\section*{Nuclear charge and magnetic coupling from the one-photon exchange energy of a $1s^2$ ion}

\subsection*{Problem}

A calculation for an unidentified element yields the ionisation energy $B$ of its hydrogen-like ion in the $1s$ state and the ionisation energy $I$ of its helium-like ion in the $1s^2\,{}^1S_0$ state:
\begin{equation}\label{eq:data}
B=(9281.77\pm 0.03)\ \mathrm{eV},\qquad I=(8827.14\pm 0.02)\ \mathrm{eV}.
\end{equation}
These values are made for the exercise and rounded to two decimals. Their errors are independent, with the quoted standard deviations $s_B$ and $s_I$.

The model has the following premises. The nucleus is an infinitely heavy point charge $Ze$. The electron field is quantised in its Coulomb potential (Furry picture), so that the orbitals solve the Dirac equation with the potential energy $-Z\alpha/r$. A level energy consists of the Dirac energies and the first-order shift from the exchange of one photon between the electrons; the model contains no further term. We set $\hbar=c=1$ and $\alpha=e^2/4\pi$, restore $c$ in the rest energy $mc^2$, and write
\begin{equation}
x=Z\alpha,\qquad \gamma=\sqrt{1-x^2},\qquad 0<x<\frac{\sqrt3}{2},
\end{equation}
so that $1/2<\gamma<1$. In the Feynman gauge a photon of frequency $\omega$ gives the interaction
\begin{equation}\label{eq:W}
W(\omega)=\alpha\,\bigl(1-\eta\,\boldsymbol{\alpha}_1\cdot\boldsymbol{\alpha}_2\bigr)\,\frac{e^{i|\omega|r_{12}}}{r_{12}},
\end{equation}
where $\boldsymbol{\alpha}_1$ and $\boldsymbol{\alpha}_2$ are the Dirac matrices of the two electrons and $r_{12}$ is their distance. The factor $\eta$ is inserted to measure the strength of the magnetic term: quantum electrodynamics has $\eta=1$, and pure Coulomb repulsion has $\eta=0$. The unknowns $Z$ and $\eta$ are at first treated as real numbers. The constants $mc^2=510998.95$ eV and $1/\alpha=137.035999$ are taken to be free of error.

\begin{enumerate}
\item[(a)] Reduce the first-order shift $\Delta E$ of $1s^2$ to radial integrals, and show that retardation does not contribute.
\item[(b)] Evaluate $\Delta E$ to all orders in $Z\alpha$ and expand it through relative order $(Z\alpha)^2$.
\item[(c)] Infer $Z$ and $\eta$ from the data.
\item[(d)] Derive their standard errors and their correlation, and identify the ion.
\item[(e)] Repeat the inference with $Z$ restricted to an integer.
\item[(f)] Find the bias in $\eta$ caused by a common offset of the data and by truncating the expansion in $Z\alpha$.
\end{enumerate}

\subsection*{Solution (a): reduction to radial integrals}

For a determinant of two orbitals $a$ and $b$ with energies $\varepsilon_a$ and $\varepsilon_b$, one-photon exchange gives a direct and an exchange term:
\begin{equation}\label{eq:shift}
\Delta E=\langle ab|W(0)|ab\rangle-\langle ba|W(\varepsilon_a-\varepsilon_b)|ab\rangle .
\end{equation}
In $1s^2$ the orbitals differ in their spin projection $\nu=\pm\frac{1}{2}$ and share the energy $\gamma mc^2$. The photon frequency therefore vanishes in both terms, and $\Delta E$ is the expectation value of $W(0)$ in the antisymmetrised state.

In the standard representation, with Pauli matrices $\boldsymbol{\sigma}$, unit two-spinors $\xi_\nu$ and $\mathbf n=\mathbf r/r$, the Dirac ground-state orbitals are
\begin{equation}
\phi_\nu(\mathbf r)=\sqrt{\frac{P(r)}{4\pi r^2}}
\begin{pmatrix}\sqrt{(1+\gamma)/2}\;\xi_\nu\\ i\sqrt{(1-\gamma)/2}\;(\boldsymbol{\sigma}\cdot\mathbf n)\,\xi_\nu\end{pmatrix},
\qquad
P(r)=\frac{(2\lambda)^{2\gamma+1}r^{2\gamma}e^{-2\lambda r}}{\Gamma(2\gamma+1)},
\end{equation}
where $\lambda=xm$ and $\int_0^\infty P\,dr=1$. The commutator $[\boldsymbol{\sigma},\boldsymbol{\sigma}\cdot\mathbf n]=2i\,\mathbf n\times\boldsymbol{\sigma}$ and the relation $\sqrt{1-\gamma^2}=x$ give the densities and currents
\begin{equation}\label{eq:current}
\phi_{\nu'}^\dagger\phi_\nu=\frac{P}{4\pi r^2}\,\delta_{\nu'\nu},\qquad
\phi_{\nu'}^\dagger\boldsymbol{\alpha}\,\phi_\nu=\frac{xP}{4\pi r^2}\,\xi_{\nu'}^\dagger(\boldsymbol{\sigma}\times\mathbf n)\,\xi_\nu .
\end{equation}

For $\eta=1$, the zero-frequency interaction in the Coulomb gauge is the Coulomb--Breit operator. With $\mathbf e=(\mathbf r_1-\mathbf r_2)/r_{12}$ it reads
\begin{equation}
\frac{\alpha}{r_{12}}-\frac{\alpha}{2r_{12}}\bigl[\boldsymbol{\alpha}_1\cdot\boldsymbol{\alpha}_2+(\boldsymbol{\alpha}_1\cdot\mathbf e)(\boldsymbol{\alpha}_2\cdot\mathbf e)\bigr]
=W(0)-\frac{\alpha}{2}(\boldsymbol{\alpha}_1\cdot\nabla_1)(\boldsymbol{\alpha}_2\cdot\nabla_2)\,r_{12},
\end{equation}
where the gradients act on $r_{12}$. The last term is the Breit retardation term. Integration by parts moves the gradients onto the currents in \eqref{eq:current}; the surface terms vanish as $r^{2\gamma}$ at the origin and exponentially at infinity. Each current is a radial function times the cross product of a constant vector with $\mathbf r$, so its divergence is zero. The retardation term thus drops out, and the two gauges give the same $\Delta E$.

Antisymmetrisation puts the two-spinors into the singlet, in which $\langle\sigma_{1i}\sigma_{2j}\rangle=-\delta_{ij}$. With $\cos\theta=\mathbf n_1\cdot\mathbf n_2$,
\begin{equation}
\bigl\langle(\boldsymbol{\sigma}_1\times\mathbf n_1)\cdot(\boldsymbol{\sigma}_2\times\mathbf n_2)\bigr\rangle
=\bigl\langle(\boldsymbol{\sigma}_1\cdot\boldsymbol{\sigma}_2)\cos\theta-(\boldsymbol{\sigma}_1\cdot\mathbf n_2)(\boldsymbol{\sigma}_2\cdot\mathbf n_1)\bigr\rangle=-2\cos\theta .
\end{equation}
The factor $1-\eta\,\boldsymbol{\alpha}_1\cdot\boldsymbol{\alpha}_2$ is therefore replaced by $1+2\eta x^2\cos\theta$. Let $r_<$ and $r_>$ be the smaller and the larger radius. By the Legendre expansion, the angular average of $1/r_{12}$ is $1/r_>$ and that of $(\cos\theta)/r_{12}$ is $r_</(3r_>^2)$. Hence
\begin{equation}\label{eq:radial}
\Delta E=\alpha\Bigl(R_0+\frac{2}{3}\,\eta x^2R_1\Bigr),\qquad
R_l=\int_0^\infty\!\!\int_0^\infty P(r_1)P(r_2)\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,dr_1\,dr_2 .
\end{equation}

\subsection*{Solution (b): closed form and expansion}

Put $p=2\gamma$, $t=r_</r_>$ and $v=2\lambda r_>$. The two orderings of the radii contribute equally, and the integral over $v$ is $\int_0^\infty v^{2p}e^{-(1+t)v}dv=\Gamma(2p+1)/(1+t)^{2p+1}$. This leaves
\begin{equation}
R_l=4\lambda NJ_l,\qquad N=\frac{\Gamma(2p+1)}{\Gamma(p+1)^2},\qquad
J_l=\int_0^1\frac{t^{p+l}\,dt}{(1+t)^{2p+1}} .
\end{equation}
Integrating the derivative of $t^{p+l}(1+t)^{-2p}$ from $0$ to $1$ gives the recurrence
\begin{equation}\label{eq:rec}
(p+l)J_{l-1}-(p-l)J_l=4^{-p}.
\end{equation}
The substitution $t\to1/t$ shows that $J_{-1}+J_0$ is half of a complete beta integral:
\begin{equation}\label{eq:beta}
J_{-1}+J_0=\int_0^1\frac{t^{p-1}\,dt}{(1+t)^{2p}}=\frac{\Gamma(p)^2}{2\Gamma(2p)}=\frac{1}{pN}.
\end{equation}
Define $K=4^{-p}N$. Equation \eqref{eq:rec} with $l=0$ becomes $N(J_{-1}-J_0)=K/p$, which together with \eqref{eq:beta} gives $NJ_0=(1-K)/(2p)$. With $l=1$ it becomes $(p-1)NJ_1=(p+1)NJ_0-K$. Consequently $R_0=\lambda C$ and $R_1=\lambda G$, where
\begin{equation}\label{eq:functions}
K=\frac{\Gamma(2\gamma+\frac{1}{2})}{\sqrt\pi\,\Gamma(2\gamma+1)},\qquad
C=\frac{1-K}{\gamma},\qquad
G=\frac{2\gamma+1-(6\gamma+1)K}{\gamma(2\gamma-1)} .
\end{equation}
The form of $K$ follows from the duplication formula of the gamma function. With $M=\frac{2}{3}(1-\gamma^2)G$, the shift to all orders in $Z\alpha$ is
\begin{equation}\label{eq:closed}
\Delta E=E_C+\eta E_M,\qquad E_C=\alpha x\,mc^2\,C(\gamma),\qquad E_M=\alpha x\,mc^2\,M(\gamma).
\end{equation}
The Coulomb energy $E_C$ and the magnetic energy $E_M$ are positive because the integrands in \eqref{eq:radial} are positive.

Let a prime denote $d/d\gamma$ and $\psi$ the digamma function. Differentiation of \eqref{eq:functions} gives
\begin{equation}\label{eq:deriv}
\begin{aligned}
K'&=2\bigl[\psi(2\gamma+\tfrac{1}{2})-\psi(2\gamma+1)\bigr]K, & C'&=-\frac{C+K'}{\gamma},\\
G'&=\frac{2-6K-(6\gamma+1)K'-(4\gamma-1)G}{\gamma(2\gamma-1)}, & M'&=\frac{2}{3}\bigl[(1-\gamma^2)G'-2\gamma G\bigr].
\end{aligned}
\end{equation}
At $\gamma=1$ one has $K=G=3/8$, $C=5/8$ and $\psi(5/2)-\psi(3)=7/6-2\ln2$, so that $C'=-\frac{3}{2}(1-\ln2)$. Since $\gamma=1-x^2/2+O(x^4)$,
\begin{equation}\label{eq:series}
C=\frac{5}{8}+\frac{3}{4}(1-\ln2)\,x^2+O(x^4),\qquad M=\frac{x^2}{4}+O(x^4).
\end{equation}
For $\eta=1$ the two coefficients of $x^2$ add to $1-\frac{3}{4}\ln2$, and
\begin{equation}
\Delta E=\alpha(Z\alpha)\,mc^2\Bigl[\frac{5}{8}+0.480140\,(Z\alpha)^2+O\bigl((Z\alpha)^4\bigr)\Bigr].
\end{equation}

\subsection*{Solution (c): inversion}

The hydrogen-like ion has the energy $\gamma mc^2$, the helium-like ion $2\gamma mc^2+\Delta E$, and a free electron at rest $mc^2$. The model therefore predicts
\begin{equation}\label{eq:forward}
B=(1-\gamma)\,mc^2,\qquad I=B-E_C-\eta E_M .
\end{equation}
The energy $B$ increases strictly with $Z$, and $I$ is linear in $\eta$ with the nonzero slope $-E_M$. The solution is thus unique:
\begin{equation}\label{eq:inverse}
\gamma=1-\frac{B}{mc^2},\qquad Z=\frac{\sqrt{1-\gamma^2}}{\alpha},\qquad \eta=\frac{B-I-E_C}{E_M}.
\end{equation}
The first datum gives $\gamma=0.98183603$, $x=0.1897314$ and $Z=26.000035$. At this $\gamma$ the functions are $K=0.378028$, $C=0.633478$ and $M=0.0090975$, so that
\begin{equation}
E_C=448.184\ \mathrm{eV},\qquad E_M=6.436\ \mathrm{eV}.
\end{equation}
The difference of the data, $B-I=454.63$ eV, exceeds the Coulomb energy by $6.446$ eV. Division by $E_M$ gives $\eta=1.0015$.

\subsection*{Solution (d): propagation of the errors}

We work to first order in the data errors $\delta B$ and $\delta I$. From $\delta\gamma=-\delta B/mc^2$ and $dx/d\gamma=-\gamma/x$,
\begin{equation}\label{eq:dZ}
\delta Z=\frac{\gamma}{\alpha x\,mc^2}\,\delta B .
\end{equation}
An error in $B$ enters $\eta$ directly through $B-I$ and indirectly through the charge at which $E_C$ and $E_M$ are evaluated. The indirect part is governed by
\begin{equation}
S=\Bigl(\frac{\partial\Delta E}{\partial B}\Bigr)_{\eta}
=\alpha\Bigl[\frac{\gamma}{x}\,(C+\eta M)-x\,(C'+\eta M')\Bigr].
\end{equation}
Equations \eqref{eq:deriv} give $C'=-0.4734$ and $M'=-0.5017$, whence $S=0.0256$. Varying the second equation of \eqref{eq:forward} yields $\delta I=(1-S)\,\delta B-E_M\,\delta\eta$, or
\begin{equation}\label{eq:deta}
\delta\eta=\frac{(1-S)\,\delta B-\delta I}{E_M}.
\end{equation}
Independence of the data means $\langle\delta B\,\delta I\rangle=0$. Averaging the squares and the product of \eqref{eq:dZ} and \eqref{eq:deta} then gives the standard errors and the correlation coefficient $\rho=\langle\delta Z\,\delta\eta\rangle/(s_Zs_\eta)$:
\begin{equation}\label{eq:errors}
s_Z=\frac{\gamma\,s_B}{\alpha x\,mc^2},\qquad
s_\eta=\frac{\sqrt{(1-S)^2s_B^2+s_I^2}}{E_M},\qquad
\rho=\frac{(1-S)\,s_B}{E_M\,s_\eta}.
\end{equation}
The result of the two-parameter inference is
\begin{equation}
Z=26.000035\pm 0.000042,\qquad \eta=1.0015\pm 0.0055,\qquad \rho=0.83.
\end{equation}
The correlation is positive because a larger $B$ raises both the inferred charge and the energy assigned to the magnetic term. The relative error of $\eta$ is more than a thousand times that of either datum, since \eqref{eq:deta} compares the data errors with $E_M$ rather than with $B$ or $I$.

The charge lies within one standard error of the integer $26$, while the neighbouring integers are more than a thousand standard errors away. The element is iron, and the helium-like ion is $\mathrm{Fe}^{24+}$. The coupling agrees with $\eta=1$ within one standard error and lies more than a hundred standard errors from $\eta=0$.

\subsection*{Solution (e): integer charge}

A star marks quantities evaluated at $Z_*=26$. Equations \eqref{eq:closed} and \eqref{eq:forward} give
\begin{equation}
B_*=9281.745\ \mathrm{eV},\qquad E_{C*}=448.184\ \mathrm{eV},\qquad E_{M*}=6.436\ \mathrm{eV}.
\end{equation}
The remaining parameter follows from minimising
\begin{equation}
\chi^2=\frac{(B-B_*)^2}{s_B^2}+\frac{(I-B_*+E_{C*}+\eta E_{M*})^2}{s_I^2}.
\end{equation}
The first term does not depend on $\eta$, and the second vanishes at
\begin{equation}\label{eq:star}
\eta_*=\frac{B_*-I-E_{C*}}{E_{M*}}=0.9977,\qquad s_*=\frac{s_I}{E_{M*}}=0.0031,
\end{equation}
where $s_*$ is the standard error of $\eta_*$. The minimum is $\chi^2=0.69$ for one degree of freedom.

Fixing the charge amounts to the change $\delta B=B_*-B$ in \eqref{eq:dZ} and \eqref{eq:deta}. To first order, \eqref{eq:errors} therefore implies
\begin{equation}
\eta_*-\eta=\rho\,\frac{s_\eta}{s_Z}\,(Z_*-Z)=-0.0038,\qquad s_*=s_\eta\sqrt{1-\rho^2},
\end{equation}
in agreement with \eqref{eq:star}. The error shrinks because $B$ no longer enters the estimate.

The interelectronic energy inferred for $\mathrm{Fe}^{24+}$ is $B_*-I=(454.60\pm 0.02)$ eV. The closed form with $\eta=1$ gives $\Delta E=454.620$ eV, within one standard error of it.

\subsection*{Solution (f): systematic errors}

\paragraph{Common offset.} Let both data be too large by the same amount $d$. Setting $\delta B=\delta I=d$ in \eqref{eq:deta}, and $\delta I=d$ in \eqref{eq:star}, gives
\begin{equation}
\delta\eta=-\frac{S\,d}{E_M},\qquad \delta\eta_*=-\frac{d}{E_{M*}}.
\end{equation}
For $d=0.1$ eV these shifts are $-0.0004$ and $-0.0155$. The first is smaller than $s_\eta$, and the second is larger than $s_*$. The offset cancels in $B-I$, so the two-parameter inference suppresses it by the factor $S$. The integer constraint lowers the statistical error but removes this cancellation.

\paragraph{Truncation.} Suppose that the data are analysed at $Z_*$ with approximations $\tilde C$ and $\tilde M$ in place of $C_*$ and $M_*$. The resulting estimate $\tilde\eta$ must reproduce the same energy $B_*-I$, so $\tilde C+\tilde\eta\tilde M=C_*+\eta_*M_*$. Its bias is
\begin{equation}
\tilde\eta-\eta_*=\frac{C_*-\tilde C+\eta_*(M_*-\tilde M)}{\tilde M}.
\end{equation}
Two truncations of \eqref{eq:series} give the following values.

\begin{center}
\begin{tabular}{llcc}
\hline
Coulomb function & Magnetic function & Inferred coupling & Bias in units of $s_*$\\
\hline
$C_*$ & $M_*$ & $0.9977$ & $0$\\
$\frac{5}{8}+\frac{3}{4}(1-\ln2)x_*^2$ & $x_*^2/4$ & $1.0301$ & $10.4$\\
$\frac{5}{8}$ & $x_*^2/4$ & $1.9506$ & $307$\\
\hline
\end{tabular}
\end{center}

In the last row the relativistic part of the Coulomb energy, $E_{C*}-\frac{5}{8}\alpha x_*mc^2=5.998$ eV, is wrongly assigned to the magnetic term. The middle row contains every term through relative order $(Z\alpha)^2$. The higher orders that it omits add up to $0.206$ eV at $\eta=1$, which is more than five times $s_I$, and its estimate exceeds unity by more than five times $s_*$. An analysis with the truncated series would thus report a false departure from $\eta=1$. With the all-order expression \eqref{eq:closed}, the data are described within the model by $\mathrm{Fe}^{24+}$ with $\eta_*=0.9977\pm 0.0031$, consistent with the one-photon interaction of quantum electrodynamics.

The figure compares the parts of $\Delta E$ that the two truncations omit at $\eta=1$ with the magnetic energy $E_M$ and the data error $s_I=0.02$ eV, as functions of $Z$. The leading term alone omits more than $E_M$ itself at every charge shown. The remainder of the series through relative order $(Z\alpha)^2$ stays well below $E_M$ but rises more steeply: it is smaller than $s_I$ only for light ions, and for iron, $Z_*=26$, it is already about 10 times $s_I$.

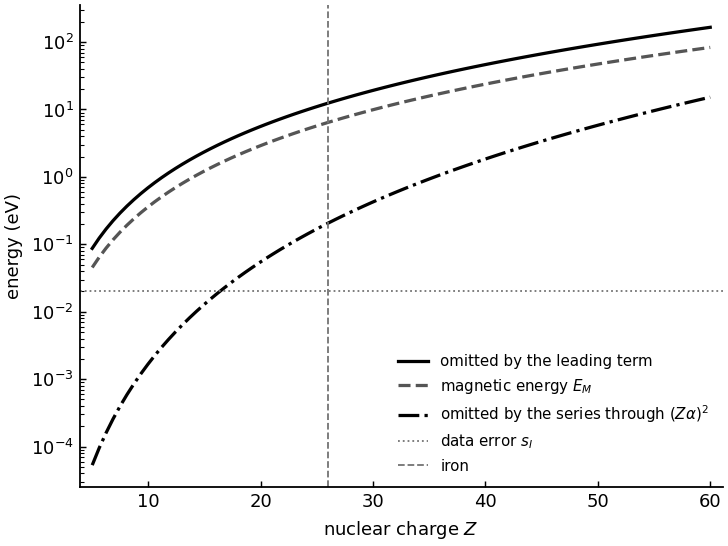

